MR-ACPF and AQCC energy gradients compared with the Davidson correction

1. Premises and conventions

All functions and coefficients are real. N is the number of correlated electrons and does not depend on the perturbation parameter x, which may be a nuclear coordinate or a field strength.

|0⟩ is a normalised multiconfigurational reference function. A preceding reference calculation fixes it at each x, and the correlated step does not re-optimise its internal coefficients. The functions |1⟩, …, |n⟩ lie outside the reference space. Together with |0⟩ they form an orthonormal set at every x. The correlation function is |d⟩ = Σᵢ dᵢ|i⟩, so ⟨0|d⟩ = 0 and the total function |0⟩ + |d⟩ has intermediate normalisation.

The matrix elements are

E₀ = ⟨0|H|0⟩, bᵢ = ⟨i|H|0⟩, Mᵢⱼ = ⟨i|H|j⟩ − E₀δᵢⱼ.

A dot denotes the scalar product of amplitude vectors, and s = d·d. A prime on E₀, b or M denotes the total derivative of these matrix elements with respect to x, including their dependence on orbitals and reference coefficients. The matrix elements are continuously differentiable, M is positive definite, and b ≠ 0.

The functional is

F_g(d) = ⟨0+d|H − E₀|0+d⟩ / (1 + g⟨d|d⟩),

with the constants

CI: g = 1
ACPF: g = 2/N
AQCC: g = 1 − (N−3)(N−2)/(N(N−1)).

F_g is a correlation energy; the total energy is E_g = E₀ + F_g at the minimum. The Davidson correction is taken in its renormalised form,

E_Q = E + (E − E₀)(1 − c₀²)/c₀²,

where E is the CI energy and c₀ is the coefficient of |0⟩ in the normalised CI function.

2. Statement

Define A(d) = 2b·d + d·Md and Aˣ(d) = 2b′·d + d·M′d. The second expression differentiates the matrix elements at fixed amplitudes.

(a) For g > 0 the minimising amplitudes satisfy

(M − gF)d = −b, with F = b·d.

(b) The gradient of the stationary energy contains no derivative of d:

E_g′ = E₀′ + Aˣ(d)/(1 + gs).

(c) With d₁ and F₁ denoting the CI amplitudes and CI correlation energy,

E_Q = E₀ + A(d₁).

Thus E_Q is the g = 0 functional evaluated at the g = 1 amplitudes, where that functional is not stationary.

(d) With s₁ = d₁·d₁ and F₁′ = Aˣ(d₁)/(1 + s₁), the Davidson-corrected gradient is

E_Q′ = E₀′ + Aˣ(d₁) + z·(b′ + M′d₁) − (z·d₁)F₁′,

where z solves the n-dimensional linear system

(M − F₁)z = −2F₁d₁.

3. Proof of the stationary equations

Since ⟨0|H − E₀|0⟩ = 0 and ⟨0|d⟩ = 0, expansion of the numerator gives

⟨0+d|H − E₀|0+d⟩ = 2b·d + d·Md = A(d).

Hence F_g = A/(1 + gs). The quotient rule, with ∂A/∂d = 2(b + Md) and ∂s/∂d = 2d, gives

∂F_g/∂d = 2(b + Md − gF_g d)/(1 + gs).

Setting this to zero yields (M − gF)d = −b. Taking the scalar product with d gives d·Md = gFs − b·d. Therefore A = b·d + gFs. Because A = F(1 + gs) as well, F = b·d. This proves (a) for every stationary point.

To establish that a minimum exists, introduce the block matrices

𝓗 = [[0, bᵀ], [b, M]], S = diag(1, g, …, g).

For v = (1, d), the functional is the quotient v·𝓗v/(v·Sv). Its stationary equations are the generalised eigenvalue problem 𝓗v = FSv. Its first row is F = b·d and its remaining rows are b + Md = gFd.

The lowest eigenvalue is negative: the trial amplitudes d = −εb give A = −2ε b·b + ε² b·Mb, which is negative for sufficiently small ε > 0. An eigenvector for this eigenvalue cannot have a vanishing first component. If it did, its remaining part y would obey My = gFy with gF < 0, contradicting the positive definiteness of M. The eigenvector can therefore be scaled to (1, d). The eigenvalue is also nondegenerate, since two independent eigenvectors could be combined into one whose first component vanishes.

At the minimum the second-derivative matrix is

∂²F_g/∂d∂d = 2(M − gF)/(1 + gs),

because the numerator of the first derivative vanishes and so does ∂F_g/∂d. Since F < 0, this matrix is positive definite. The implicit function theorem then makes d(x) differentiable.

4. Proof of the stationary gradient

The chain rule gives

dF/dx = ∂F_g/∂x + (∂F_g/∂d)·d′.

The last term vanishes by stationarity. The first is Aˣ(d)/(1 + gs), because g is independent of x. Adding E₀′ proves (b).

The result can be written with a density operator. Let H′ₚq denote the derivative of ⟨p|H|q⟩, where p and q run over 0, 1, …, n. Then

E_g′ = Tr(Γ_g H′),

Γ_g = [ |0+d⟩⟨0+d| − (1−g)s|0⟩⟨0| ] / (1 + gs).

To verify this, use M′ᵢⱼ = H′ᵢⱼ − E₀′δᵢⱼ in Aˣ. The coefficient of E₀′ = H′₀₀ is then

1 − s/(1 + gs) = [1 − (1−g)s]/(1 + gs),

which is the reference-reference element of Γ_g. The coupling and external elements carry the common divisor 1 + gs. This divisor is the partial normalisation; for CI it becomes the full norm 1 + s.

The trace is

Tr Γ_g = [1 + s − (1−g)s]/(1 + gs) = 1.

The one-electron density contracted from Γ_g therefore integrates to the number of electrons. In the orthonormal pair |0⟩, |d⟩/√s, the determinant of Γ_g is

−(1−g)s²/(1 + gs)².

For 0 < g < 1 it is negative, so Γ_g has one negative eigenvalue. It is an effective density for derivatives, not the density operator of a quantum state.

Absence of amplitude response does not remove orbital or reference response. Let κ collect the orbital and reference parameters, fixed by equations r(κ, x) = 0 with a nonsingular Jacobian J = ∂r/∂κ. Define the vector L = Tr(Γ_g ∂H/∂κ), with H the matrix of elements ⟨p|H|q⟩. Since κ′ = −J⁻¹ ∂r/∂x, solving

Jᵀζ = −L

gives

E_g′ = Tr(Γ_g ∂H/∂x) + ζ·∂r/∂x,

where ∂H/∂x is now taken at fixed κ. This system has the dimension of κ, not that of d. E_Q′ is also linear in the derivatives H′ₚq, so the same elimination applies to it with its own L.

5. Proof of the Davidson-corrected gradient

For g = 1 the eigenvalue problem of Section 3 is the CI problem with energies measured from E₀. Normalisation of |0⟩ + |d₁⟩ gives c₀² = 1/(1 + s₁). Consequently

E_Q = E₀ + (E − E₀)/c₀²
= E₀ + F₁(1 + s₁)
= E₀ + A(d₁).

This proves (c). The CI equations give b + Md₁ = F₁d₁, so

∂A/∂d at d₁ = 2F₁d₁.

This vector is nonzero because F₁ < 0 and d₁ ≠ 0. The amplitude response therefore enters:

E_Q′ = E₀′ + Aˣ(d₁) + 2F₁ d₁·d₁′.

The extra term is the derivative of the reference coefficient in another form. From c₀ = (1 + s₁)^(−1/2),

c₀′ = −c₀³ d₁·d₁′,

and hence 2F₁ d₁·d₁′ = −2(E − E₀)c₀′/c₀³.

Differentiation of (M − F₁)d₁ = −b gives

(M − F₁)d₁′ = −(b′ + M′d₁ − F₁′d₁).

The matrix on the left is symmetric and positive definite. With (M − F₁)z = −2F₁d₁,

2F₁ d₁·d₁′ = −z·(M − F₁)d₁′
= z·(b′ + M′d₁ − F₁′d₁).

Insertion proves (d). The vector z has one component for each CI amplitude, and its equation contains no derivative with respect to x. One solution therefore serves every perturbation.

6. Ordering of the energies

Stationarity also gives the derivative with respect to g without amplitude response:

dF/dg = −Fs/(1 + gs) > 0.

The two approximate normalisation constants differ by

g(AQCC) − g(ACPF) = 2(N−2)/(N(N−1)).

Moreover, 1 − g(AQCC) = (N−3)(N−2)/(N(N−1)). For N > 3 it follows that

E(ACPF) < E(AQCC) < E(CI).

The minimum of A lies at d = −M⁻¹b and has the value F₀ = −b·M⁻¹b. Completing the square and using Md₁ + b = F₁d₁ gives

A(d₁) − F₀ = F₁² d₁·M⁻¹d₁ > 0.

Thus E_Q lies above the stationary g = 0 energy.

7. Numerical illustration: ten-electron model for N₂

The number of correlated electrons is N = 10, as chosen for N₂. This gives g(ACPF) = 0.200 and g(AQCC) = 0.378. The matrix elements below are assumed parameters of a model with two external functions; the energies and slopes are results of this model, not properties of the N₂ molecule. Energies are in hartree (Eh), and x is a bond-length displacement in bohr (a₀).

At x = 0 the assumed matrix elements are

b = (0.50, 0.35) Eh
M₁₁ = 1.9 Eh, M₂₂ = 2.4 Eh, M₁₂ = 0.15 Eh.

They vary linearly with x, with assumed slopes

b′ = (0.04, −0.02) Eh/a₀
M₁₁′ = −0.40 Eh/a₀, M₂₂′ = −0.15 Eh/a₀, M₁₂′ = 0.03 Eh/a₀
E₀′ = 0.05 Eh/a₀.

The correlation energies relative to E₀ and the total energy slopes are:

Method | correlation energy (mEh) | analytic slope (mEh/a₀) | difference quotient (mEh/a₀)
CI | -159.94 | 16.176 | 16.176
AQCC | -167.00 | 12.018 | 12.018
ACPF | -169.26 | 10.592 | 10.592
CI+Q | -171.10 | 9.678 | 9.678

The difference quotients use energies recomputed at x = ±0.0001 a₀. The first three analytic slopes use (b), without d′. The CI+Q slope uses (d), with

z = (−0.0353, −0.0133).

The CI reference weight is c₀² = 0.935, and c₀′ = −0.0117 a₀⁻¹. The response term 2F₁ d₁·d₁′ contributes -4.138 mEh/a₀. Omitting it would change the CI+Q slope from 9.678 to 13.816 mEh/a₀. In this model CI+Q gives a lower energy than ACPF, but its gradient requires the additional amplitude equation that the stationary ACPF and AQCC gradients do not contain.

How does the error from omitting the amplitude response in the CI+Q slope depend on the coupling to the reference? The slopes at x = 0 are plotted against b₁, with b₂ = 0.35 Eh and all other matrix elements and their derivatives held at the values above. The two CI+Q curves nearly coincide at weak coupling and separate as b₁ grows; with the response included the slope stays close to that of ACPF, whereas without it the slope ends up above both the ACPF and AQCC slopes.

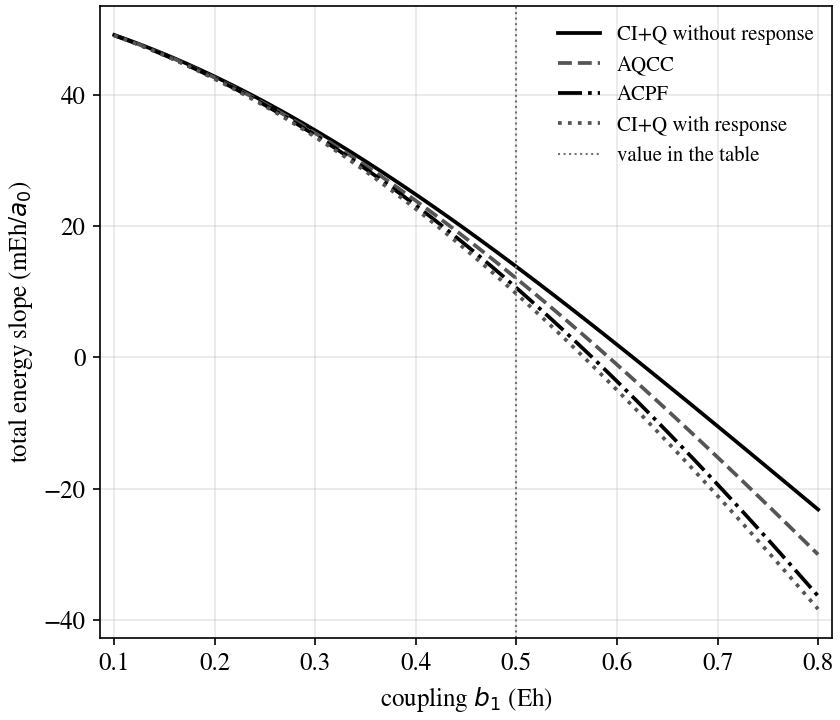

